**Subject: Electrode mismatch for series A**

# Use $t_2-t_1=0.0015$ nm

Hi Nayeli,

That is the value to enter when you rerun series A. Here $t_i$ is the screening length of electrode $i$ divided by its permittivity. Both series in (b) are calculated, with the same Brinkman model of a ferroelectric tunnel barrier as the curves in (a), so the missing input can be recovered from the black dots.

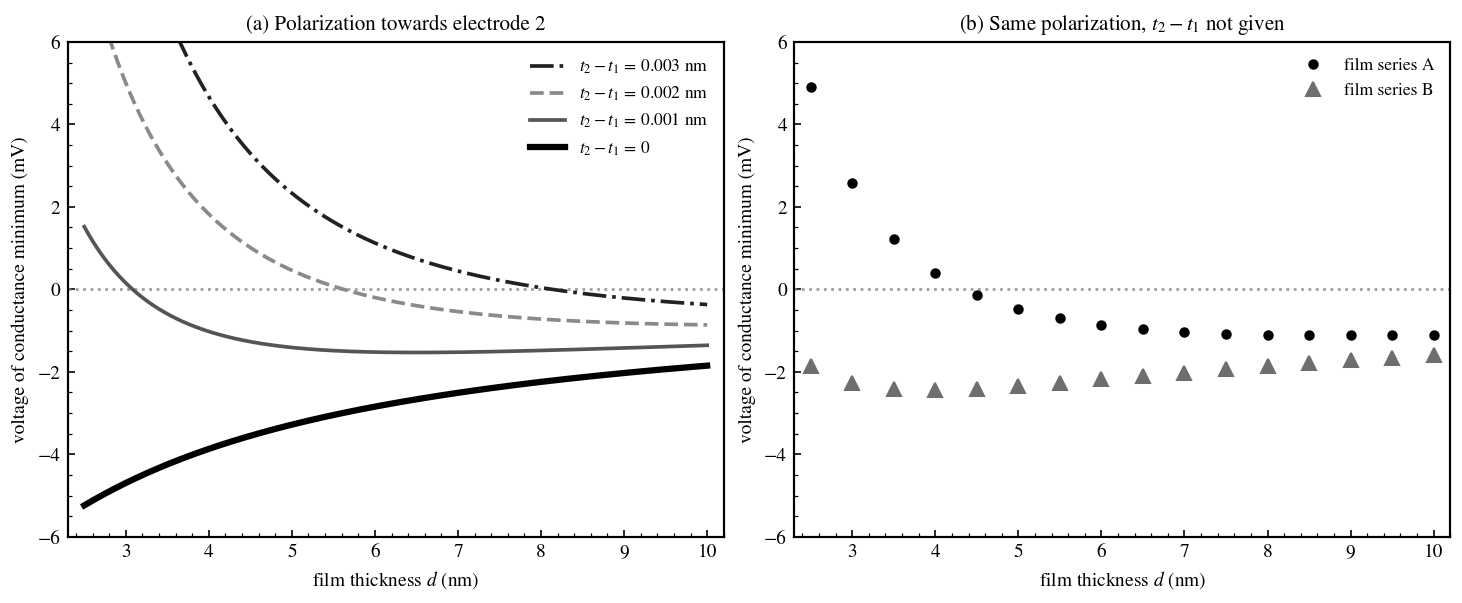

## Reading across at 3 nm

At fixed thickness the offset is linear in $t_2-t_1$, so the curves in (a) are equally spaced along any vertical line. Carry the black dot at 3 nm over to (a): it lands midway between the thin solid curve and the dashed one. Do this at the thin end. A step of 0.001 nm moves the minimum by almost 5 mV at 3 nm, but by only about 0.5 mV at 10 nm.

## Check at the zero crossing

The crossing gives the mismatch without the reference curves. There, the offset from the skewed barrier cancels the one from unequal screening, which requires

$$t_2-t_1=\frac{d_0\,|\Delta|}{12\,\epsilon_f\,\phi}.$$

Near the crossing the barrier-height difference is $|\Delta|\approx0.25$ eV. With mean height $\phi=2$ eV and film permittivity $\epsilon_f=30$, this becomes $t_2-t_1\approx3.5\times10^{-4}\,d_0$. Read $d_0$ where the black dots pass through zero, and you should get the same mismatch to two digits.

The polarization points the same way on both sides of that crossing, so the sign of the offset alone doesn't tell you its direction.

Please keep 0.0015 nm inside this model. At 3 nm, an exact treatment of abrupt interfaces cuts the barrier-asymmetry slope by about a third, so the same fit to a measured series could return a wrong mismatch.

Best,
Tomasz